Scattering limits of a mirror-symmetric vertical grating coupler

The result

A symmetric grating that receives a symmetric beam at normal incidence can send at most 1/2 of the power into each of its two guides. In the lossless three-port that reaches this limit, light launched from one guide splits into 1/2 radiated, 1/4 reflected and 1/4 transmitted.

If a fraction η of the light that leaves the guides is collected by the beam, the limit per guide becomes η/2. This page derives both statements and then shows them in a model with one resonant mode. The numbers are for a grating over a gold mirror with η = 0.9. 

Ports and conventions

• Port 0 is the beam mode above the chip. It is even under the mirror operation that exchanges left and right.
• Ports 1 and 2 are the left and right guides, each with a single mode. Their reference planes are mirror images.
• Power that ends in none of these ports, including absorption in the gold, is called unwanted.
• The squared modulus of an amplitude is a power. The device is linear, passive and reciprocal.

Mirror symmetry and reciprocity leave four amplitudes:

r₀ = beam back into beam
t = beam into either guide, and either guide into beam
r = guide back into the same guide
τ = guide into the other guide

General argument

A beam of unit power puts |t|² into each guide. Passivity requires 2|t|² ≤ 1, so |t|² ≤ 1/2.

For light launched from the guides, use two combinations: even (equal amplitudes in guides 1 and 2) and odd (opposite amplitudes). Symmetry forbids mixing between them. Their return amplitudes are

s_e = r + τ (even)
s_o = r − τ (odd)

Launch the even combination with unit power, so that each guide carries amplitude 1/√2. The beam receives amplitude √2 t. The power that does not return to the guides is 1 − |s_e|². Define η as the fraction of this power that enters the beam mode. Then

2|t|² = η (1 − |s_e|²), hence |t|² ≤ η/2.

For η > 0, equality requires s_e = 0, which means τ = −r.

The odd combination cannot reach the even beam. If it also loses no power to unwanted channels, then |s_o| = 1. Together with τ = −r this gives |r| = |τ| = 1/2, so one-guide launch gives 1/4 reflected and 1/4 transmitted. The remaining 1/2 leaves the guides: η/2 enters the beam and (1 − η)/2 is unwanted. Setting η = 1 gives the lossless three-port.

The one-mode model

Replace the grating by one even resonant mode with amplitude a and stored energy |a|². It loses energy at rate g into each guide, b into the beam and u into one unwanted channel. The total rate is Γ = 2g + b + u.

With incoming amplitudes s₀, s₁, s₂ at the resonance frequency, and with the common oscillation removed,

da/dt = −(Γ/2) a + √b s₀ + √g (s₁ + s₂).

The outgoing amplitudes, marked with a prime, are

s₀′ = s₀ − √b a
s₁′ = s₂ − √g a
s₂′ = s₁ − √g a
s_u′ = −√u a

When a = 0, guide light passes straight through and the beam returns from the mirror. The beam's reference plane is chosen so that this return has amplitude +1. All loss is assumed to act through a. The equations conserve energy: incoming minus outgoing power equals d|a|²/dt.

In the steady state, a = (2/Γ)[√b s₀ + √g (s₁ + s₂)]. Two ratios describe the whole device:

η = b/(b + u), the collection fraction
q = 2g/(b + u), the guide coupling relative to all other loss

Inserting a into the outgoing amplitudes gives

r = −q/(1 + q)
τ = 1/(1 + q)
|t|² = 2ηq/(1 + q)²
r₀ = 1 − 2η/(1 + q)

The even and odd return amplitudes are therefore s_e = (1 − q)/(1 + q) and s_o = −1. Since 1 − s_e² = 4q/(1 + q)², the model obeys |t|² = (η/2)(1 − s_e²), which is the general relation. The maximum lies at q = 1, where the guides together drain the mode as fast as the beam and the unwanted channel together.

Numbers for η = 0.9

The first and last rows use assumed ratios q. The second row is the point of zero beam reflection, and the third is the point of maximum coupling. Entries are fractions of the launched power.

q | beam to each guide, or guide to beam | beam reflected | guide reflected | guide transmitted | guide to unwanted
0.5 | 0.400 | 0.040 | 0.111 | 0.444 | 0.044
0.8 | 0.444 | 0 | 0.198 | 0.309 | 0.049
1 | 0.450 | 0.010 | 0.250 | 0.250 | 0.050
2 | 0.400 | 0.160 | 0.444 | 0.111 | 0.044

At q = 1 the beam delivers 0.450 of its power to each guide, an insertion loss of 3.47 dB if one guide is used. Both guides together receive 0.900. Of the rest, (1 − η)² = 0.010 returns into the beam and η(1 − η) = 0.090 goes to the unwanted channel.

The fraction of the launched power that takes each path is plotted against q, with η = 0.9 held fixed. The coupling |t|² has a broad maximum at q = 1, exactly where the guide reflection and transmission curves cross. The beam reflection reaches zero at a smaller ratio, q = 0.8.

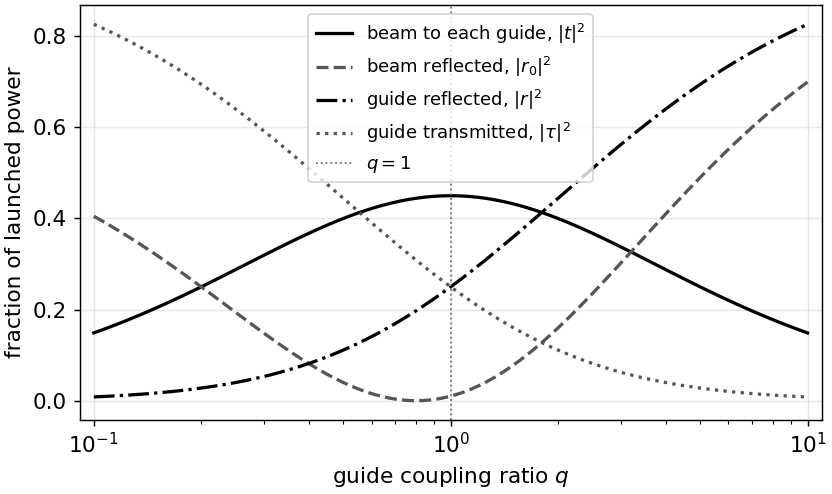

Model and general statement compared

Quantity at the limit | general | model at q = 1
beam to each guide | η/2 | η/2
guide reflected | 1/4 if the odd combination is lossless | 1/4
guide transmitted | 1/4 if the odd combination is lossless | 1/4
guide to beam | η/2 | η/2
beam reflected | not set by the argument above when η < 1 | (1 − η)²

For η = 1 the last row also agrees: both guides together take the full beam power, so r₀ = 0.

What to take into a design

1. Better collection does not remove the guide reflection. At the coupling limit with a lossless odd combination, 1/4 of the power launched from one guide returns to it, whatever the value of η. This is a return loss of 6.02 dB.

2. In the one-mode model, zero beam reflection and maximum coupling are different targets when η < 1. There, r₀ = 0 requires q = 2η − 1, which is possible with coupled guides for η > 1/2. The power per guide is then (2η − 1)/(2η) = 0.444, below the maximum of 0.450.

3. Guide measurements reveal q. In the model, |r|²/|τ|² = q². More reflection than transmission means q > 1, so the guides are coupled too strongly for maximum |t|². Replacing q by 1/q exchanges reflection and transmission but leaves |t|² unchanged, so |t|² alone cannot tell the two sides apart.

4. Using both guides lifts the one-guide limit. At q = 1, equal in-phase inputs at the two reference planes send the fraction η = 0.9 into the beam and nothing back into the guides. Equal inputs of opposite phase send nothing into the beam, and all their power returns to the guides.